# Which way does a solvent-controlled electron exchange respond?

**Main text.** An electron passes from ferrocene to ferrocenium, Fe(C$_5$H$_5$)$_2$ + Fe(C$_5$H$_5$)$_2^+$, within a pair held in propylene carbonate. The solvent polarisation is one overdamped coordinate. It diffuses on two equal parabolas, and the electron changes surface where they cross. For $\Delta G=0$ and $\lambda\gg k_BT$ the rate constant is

$$k=\frac{k_{NA}}{1+g},\qquad k_{NA}=\frac{H^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\;e^{-\lambda/4k_BT},\qquad g=\frac{4\pi H^2\tau_L}{\hbar\lambda}.$$

For $g\gg1$ it becomes independent of $H$:

$$k_{sc}=\frac{1}{\tau_L}\sqrt{\frac{\lambda}{16\pi k_BT}}\;e^{-\lambda/4k_BT}.$$

Here $H$ is the electronic coupling, $\lambda$ the reorganisation energy, $\tau_L$ the longitudinal relaxation time of the solvent, and $\Delta G$ the free energy of the products minus that of the reactants. The constant $k$ is first order and counts forward transfers per pair.

**Question.** One condition is changed and the others are held. Does $k$ rise or fall, and by what factor, when

1. the coupling is doubled,
2. the partners are moved apart,
3. the solvent relaxes half as fast,
4. the reorganisation energy is raised,
5. the pair is warmed,
6. the exchange is given a driving force?

**Reference state.** The temperature is 298 K. The model pair has an assumed $\lambda$ of 0.80 eV, an assumed $H$ of 10 meV and an assumed $\tau_L$ of 3.0 ps. All numbers below belong to this model.

## Comments on the formula

**At "one overdamped coordinate".** Scale the coordinate $x$ so that the minima lie at 0 and 1:

$$V_1=\lambda x^2,\qquad V_2=\lambda(1-x)^2+\Delta G.$$

A displacement on surface 1 is premised to decay as $e^{-t/\tau_L}$, so the drift velocity is $-x/\tau_L$. The equilibrium density on this surface is

$$P_1(x)=\sqrt{\frac{\lambda}{\pi k_BT}}\;e^{-\lambda x^2/k_BT}.$$

It carries no flux if $D\,P_1'+(x/\tau_L)P_1=0$, which fixes the diffusion coefficient:

$$D=\frac{k_BT}{2\lambda\tau_L}.$$

The density $P_2$ has the same form, centred at $x=1$.

**At "where they cross".** The golden rule gives a local transition rate $(2\pi H^2/\hbar)\,\delta(V_1-V_2)$. The gap $V_1-V_2$ has slope $2\lambda$ in $x$. The delta function in energy therefore becomes $\delta(x-x^*)/2\lambda$, and the sink is

$$K\,\delta(x-x^*),\qquad K=\frac{\pi H^2}{\hbar\lambda},\qquad x^*=\frac12\left(1+\frac{\Delta G}{\lambda}\right).$$

If the density at the crossing keeps its equilibrium value, the rate is $K P_1(x^*)$. At $\Delta G=0$ this is $k_{NA}$.

**At "$1+g$".** The sink drains the density at the crossing, and diffusion has to refill it. Write $p_1=P_1\varphi_1$ and $p_2=P_2\varphi_2$. The flux on surface 1 is then $-D P_1\varphi_1'$. Let a steady flux $J$ enter at $x=0$ on surface 1 and leave at $x=1$ on surface 2. On the first surface

$$\varphi_1(0)-\varphi_1(x^*)=J\int_0^{x^*}\!\frac{dx}{D P_1(x)}\simeq\frac{J\,\tau_L}{x^*P_1(x^*)}.$$

The last form is the leading term for a high barrier, where the integrand is concentrated close to $x^*$. The populations sit near the minima, so $\varphi_1(0)$ and $\varphi_2(1)$ stand for them to the same order. The second surface gives, in the same way,

$$\varphi_2(x^*)-\varphi_2(1)\simeq\frac{J\,\tau_L}{(1-x^*)P_2(x^*)}.$$

The sink passes the net flux $J=K[P_1(x^*)\varphi_1(x^*)-P_2(x^*)\varphi_2(x^*)]$. Eliminating the two values at the crossing leaves

$$J=\frac{K\,[P_1(x^*)\varphi_1(0)-P_2(x^*)\varphi_2(1)]}{1+g},\qquad g=K\tau_L\left(\frac1{x^*}+\frac1{1-x^*}\right).$$

The coefficient of $\varphi_1(0)$ is the forward rate constant.

**At "$4\pi$".** At $\Delta G=0$ the crossing lies at $x^*=\frac12$. The two surfaces contribute equally to the bracket, so $g=4\tau_LK$. A calculation that lets diffusion act on the reactant surface alone would give half this value. The second half arises because an electron that has crossed can cross back before the solvent relaxes towards the product minimum.

**At "independent of $H$".** Since $k_{NA}/g=k_{sc}$, the formula is a sum of two resistances in series:

$$\frac1k=\frac1{k_{NA}}+\frac1{k_{sc}}.$$

The coupling acts on the first term. The second contains the time needed to diffuse near the crossing, and its barrier $\lambda/4$ is the height at which the uncoupled parabolas meet. Neither quantity contains $H$.

The populations at the crossing show the same thing. With $\varphi_1(0)=1$ and $\varphi_2(1)=0$, the difference $\varphi_1(x^*)-\varphi_2(x^*)$ equals $1/(1+g)$. A strong sink makes the two densities nearly equal, so a still stronger sink has little difference left to act on.

At what coupling does the exchange pass from the golden rule to solvent control? The plot shows $k$ and its two limits against $H$, with the temperature held at 298 K, $\lambda$ at 0.80 eV and $\tau_L$ at 3.0 ps. The rate follows $k_{NA}$ at weak coupling and levels off at $k_{sc}$; the limits cross at $g=1$, where $H$ is 3.74 meV, and the reference coupling of 10 meV lies on the solvent-controlled side.

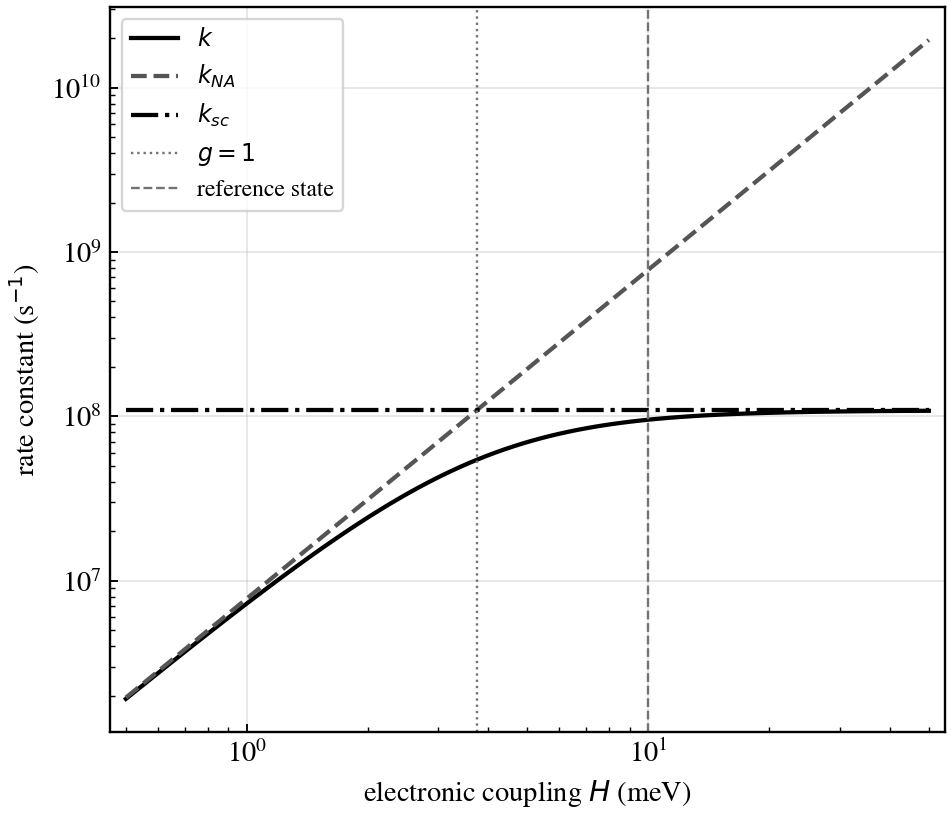

**At "$\lambda\gg k_BT$".** Carrying the resistance integral one term further by integration by parts multiplies $g$ by $1+2k_BT/\lambda$. In the reference state the full integral multiplies $g$ by 1.08.

The rate can also be found without the steady-flux argument. At $\Delta G=0$ the difference between the two populations decays at twice the rate $k$. This decay belongs to the solution with $p_2(x)=-p_1(1-x)$. There $p_1-p_2=2p_1$ at the crossing, so the problem reduces to a single parabola with a sink of twice the strength $K$. Its lowest eigenvalue, found by diagonalising the diffusion operator on a grid, gives $k=$ 8.92 × 10⁷ s$^{-1}$. The closed formula gives 9.55 × 10⁷ s$^{-1}$.

## Comments on the response

**Where the reference state stands.** The inputs give $g=$ 7.16, $k_{NA}=$ 7.79 × 10⁸ s$^{-1}$ and $k_{sc}=$ 1.09 × 10⁸ s$^{-1}$. The crossing step holds the share $1/(1+g)=$ 0.123 of the total resistance. Diffusion holds the share $g/(1+g)=$ 0.877.

Let a change multiply $k_{NA}$ by $r_{NA}$ and $k_{sc}$ by $r_{sc}$. The series law then gives the factor $r=k'/k$ for the whole rate:

$$\frac1r=\frac{1}{1+g}\,\frac1{r_{NA}}+\frac{g}{1+g}\,\frac1{r_{sc}}.$$

The two weights are positive and add up to 1, so $r$ lies between $r_{NA}$ and $r_{sc}$, or equals both when they coincide. Because diffusion has the larger weight here, each prediction starts from $r_{sc}$.

### 1. The coupling is doubled

*Reasoning.* The crossing resistance falls to a quarter, while the diffusion resistance stays. The rate rises, but removing the crossing resistance altogether would raise it by no more than $(1+g)/g=$ 1.14. The response must be far weaker than the fourfold rise of the golden rule.

*Calculation.* With $r_{NA}=2^2$ and $r_{sc}=1$,

$$r=\frac{1+g}{\frac14+g},$$

which is 1.10. For small changes the logarithmic slope is

$$\frac{\partial\ln k}{\partial\ln H}=\frac{2}{1+g}.$$

It tends to two for $g\ll1$, to zero for $g\gg1$, and is 0.245 here.

### 2. The partners are moved apart

*Reasoning.* Let the separation grow by 3 Å while $\lambda$ and $\tau_L$ are held. The squared coupling is taken to fall as $e^{-a\,\Delta r}$ with an assumed $a$ of 1.0 Å$^{-1}$. The crossing resistance grows by the inverse factor. It starts as the smaller share, so the first part of its growth is masked by diffusion. The rate falls, but less than $H^2$ does.

*Calculation.* The squared coupling is multiplied by 0.0498, and $g$ drops to 0.356. The pair has passed from $g>1$ to $g<1$. The rate is multiplied by

$$r=e^{-a\,\Delta r}\,\frac{1+g}{1+g\,e^{-a\,\Delta r}},$$

which is 0.299. Reading the decay constant from the two rates as $-\ln r/\Delta r$ gives 0.402 Å$^{-1}$. This is smaller than the $a$ that was put in, because part of the loss in coupling was spent on leaving solvent control.

### 3. The solvent relaxes half as fast

*Reasoning.* Doubling $\tau_L$ doubles the diffusion resistance and leaves the crossing resistance alone. The equilibrium density at the crossing does not change either, since $\tau_L$ does not enter $P_1$. The rate falls, but stays somewhat above half its value.

*Calculation.* With $r_{NA}=1$ and $r_{sc}=\frac12$,

$$r=\frac12\,\frac{1+g}{\frac12+g},$$

which is 0.533. The logarithmic slope is

$$\frac{\partial\ln k}{\partial\ln\tau_L}=-\frac{g}{1+g}.$$

This slope is minus the diffusion share. A measured slope would therefore yield $g$ without separate knowledge of $H$, provided that $\lambda$ and $H$ stay fixed while $\tau_L$ is varied.

### 4. The reorganisation energy is raised

*Reasoning.* Let $\lambda$ rise to 0.90 eV at fixed $H$ and $\tau_L$. The barrier $\lambda/4$ grows, which slows the exchange in both limits.

The prefactors disagree in sign. In $k_{NA}$ the density at the crossing contributes $\sqrt\lambda$ and the sink strength contributes $1/\lambda$, which leaves $\lambda^{-1/2}$. In $k_{sc}$ the sink strength has dropped out, which leaves $\lambda^{+1/2}$. With $g>1$ the second tendency wins, so the rate falls a little less than the barrier alone would say.

*Calculation.* The logarithmic slope is

$$\frac{\partial\ln k}{\partial\ln\lambda}=-\frac{\lambda}{4k_BT}-\frac12+\frac{g}{1+g}.$$

The prefactor part, formed by the last two terms, changes sign at $g=1$. For the finite step the exponential contributes a factor of 0.378 and the prefactor one of 1.04. Their product is $r=$ 0.395.

### 5. The pair is warmed

*Reasoning.* Let the temperature rise to 318 K. The barrier is crossed more often. If the solvent also relaxes faster when warm, the diffusion resistance falls for a second reason. Take $\tau_L\propto e^{E_\tau/k_BT}$ with an assumed $E_\tau$ of 0.15 eV, and hold $\lambda$ and $H$. The rate rises, and by more than $\lambda/4$ alone would give.

*Calculation.* Define the apparent activation energy as $E_a=-\partial\ln k/\partial(1/k_BT)$. Then

$$E_a=\frac{\lambda}{4}-\frac{k_BT}{2}+\frac{g}{1+g}\,E_\tau.$$

The solvent's activation energy enters with the weight of the diffusion share. In the reference state $E_a$ is 0.319 eV, against a barrier $\lambda/4$ of 0.200 eV. Equating $E_a$ with $\lambda/4$ would thus overstate $\lambda$ in this model.

Over the full step $\tau_L$ shortens to 2.08 ps and $g$ falls to 4.96. The rate is multiplied by 2.16. With $\tau_L$ frozen at its reference value the factor would have been 1.58.

### 6. The exchange is given a driving force

*Reasoning.* Let one partner be altered so that $\Delta G$ becomes −0.10 eV, with $\lambda$, $H$ and $\tau_L$ held. The crossing moves towards the reactant minimum, and the forward barrier drops by nearly $|\Delta G|/2$. The forward rate rises.

The effect on $g$ is less obvious. The slope of the reactant surface at the crossing becomes gentler and that of the product surface steeper. These changes nearly cancel in $1/x^*+1/(1-x^*)$, so $g$ should hardly move.

*Calculation.* The forward barrier and the new $g$ follow from $x^*$:

$$V_1(x^*)=\frac{(\lambda+\Delta G)^2}{4\lambda}=\frac\lambda4+\frac{\Delta G}2+\frac{\Delta G^2}{4\lambda},\qquad g(\Delta G)=\frac{g(0)}{1-(\Delta G/\lambda)^2}.$$

These hold for $|\Delta G|<\lambda$ with both barriers well above $k_BT$. The correction to $g$ is of second order in $\Delta G/\lambda$. Here $g$ becomes 7.27, and the forward rate is multiplied by 6.12.

The backward rate constant is $e^{\Delta G/k_BT}$ times the forward one, because $P_2(x^*)/P_1(x^*)$ has this value and $1+g$ is common to both directions. It is multiplied by 0.125 and so falls.

## The answers side by side

The middle column is the answer for the reference state. The outer columns show what either limiting law would have predicted.

| Change | $r_{NA}$ | $r$ | $r_{sc}$ |
|---|---|---|---|
| $H$ doubled | 4 | 1.10 | 1 |
| partners moved apart | 0.0498 | 0.299 | 1 |
| $\tau_L$ doubled | 1 | 0.533 | 0.500 |
| $\lambda$ raised | 0.356 | 0.395 | 0.401 |
| pair warmed | 1.58 | 2.16 | 2.28 |
| driving force, forward rate | 6.21 | 6.12 | 6.11 |

The first three rows separate the two limits, because $H$ acts on one resistance and $\tau_L$ on the other. The change of $\lambda$ and the driving force separate them less: both act mainly through the barrier, which the two resistances share. Warming stands between these groups, since it changes the shared factor $e^{-\lambda/4k_BT}$ and also the relaxation time.